POLARISATION CONTRAST MISSED BY A MASK MICROSCOPE

Problem

A scanner forms a two-beam line image at λ = 193 nm. The beams enter water symmetrically about the z axis at NA = 1.2. Water is modelled as lossless, with assumed index n = 1.44. The scanner reduces 4:1.

An aerial-image microscope collects the same two beams from the mask and magnifies them M = 100 times onto a camera. Mask and camera are in a medium of index 1. With unpolarised light the camera reads contrast 0.8.

Find the fringe period in the water and the contrast there for TE, TM and unpolarised light.

Premises
• Both lenses obey the sine condition, keep TE and TM separate and transmit them equally.
• The beam amplitudes A₁, A₂ > 0 have the same ratio in both instruments and both polarisations.
• Image intensity means I = |E|², in the water and at the camera.
• TE: E along y. TM: E in the xz plane of the beams.
• At x = 0 the TE waves are in phase.

Solution

1. Fields. For half-angle a, the wave vectors are (2πn/λ)(±sin a, 0, cos a). The TM unit vectors perpendicular to them are

e± = (cos a, 0, ∓sin a), so e₊·e₋ = cos²a − sin²a = cos 2a.

For TE the product is 1.

2. Intensity. The common z phase drops out of |E|². With n sin a = NA,

I(x) = A₁² + A₂² + 2A₁A₂ g cos(4π NA x/λ),
g = 1 (TE), g = cos 2a (TM).

Period: p = λ/(2 NA) = 193 nm/(2 × 1.2) = 80.4 nm.

3. Signed contrast. Define V = [I(0) − I(p/2)]/[I(0) + I(p/2)]. Then

V = C₀ g, C₀ = 2A₁A₂/(A₁² + A₂²).

V < 0 means that bright and dark lines have changed places relative to TE.

Unpolarised light is an incoherent sum of TE and TM with equal power:

g = (1 + cos 2a)/2 = cos²a.

4. Camera side. The mask-side sine is NA/4 = 0.300. Magnification divides it by M:

sin b = 0.300/100 = 0.00300.

The same derivation holds with b in place of a. The camera's TM factor, cos 2b = 1 − 2 sin²b, differs from 1 by 1.8 × 10⁻⁵. The unpolarised reading gives

C₀ = 0.8/cos²b = 0.80001.

5. Water side.

sin a = 1.2/1.44 = 0.833, a = 56.4°
cos 2a = 1 − 2 sin²a = −0.389
cos²a = 1 − sin²a = 0.306

Contrasts (dimensionless):

TE: V = C₀ = 0.800
TM: V = C₀ cos 2a = −0.311
Unpolarised: V = C₀ cos²a = 0.244

6. Correction rule. For the same polarisation in both instruments, multiply the microscope contrast by

TM: cos 2a/cos 2b
Unpolarised: cos²a/cos²b = 0.306

The TM contrast has magnitude 0.311, but its sign is negative: the TM lines are reversed. The factor |cos 2a| would hide this. The sign also matters in the unpolarised sum: averaging the magnitudes of the TE and TM contrasts would give 0.556 instead of 0.244.

The TM contrast falls through zero at NA = 1.02 and is already negative at the scanner's NA, while the unpolarised contrast falls but stays positive and the TE contrast stays level. The curves show the signed contrast V in the water against NA, with n = 1.44, the reduction and M held fixed and the unpolarised camera reading kept at 0.8.

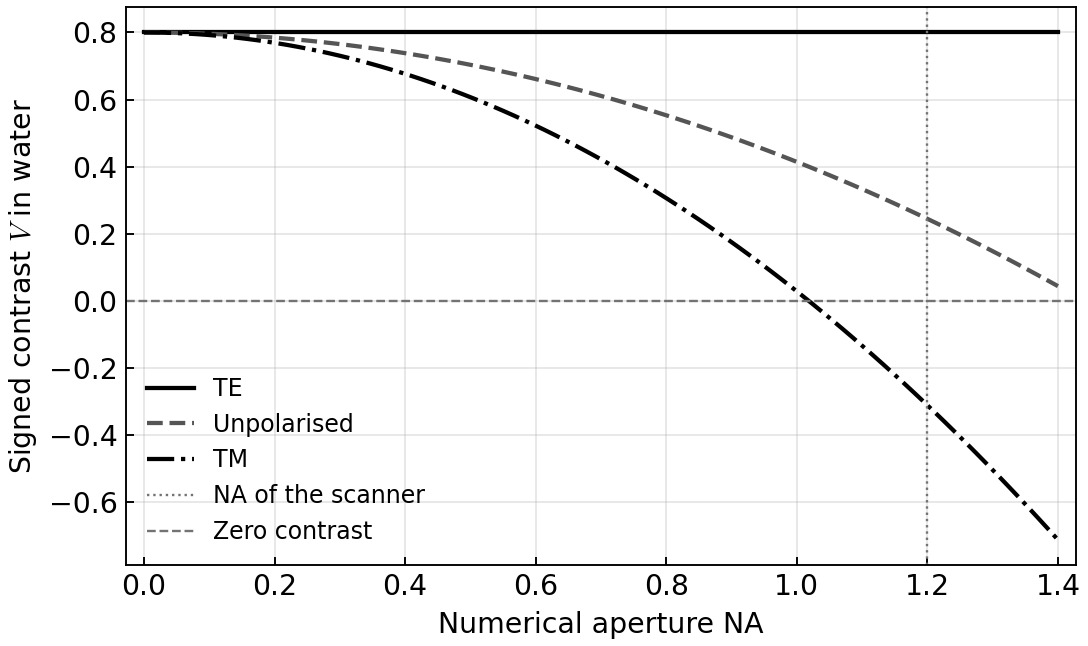

Answer: period 80.4 nm; contrast 0.800 (TE), 0.311 with reversed lines (TM), 0.244 (unpolarised).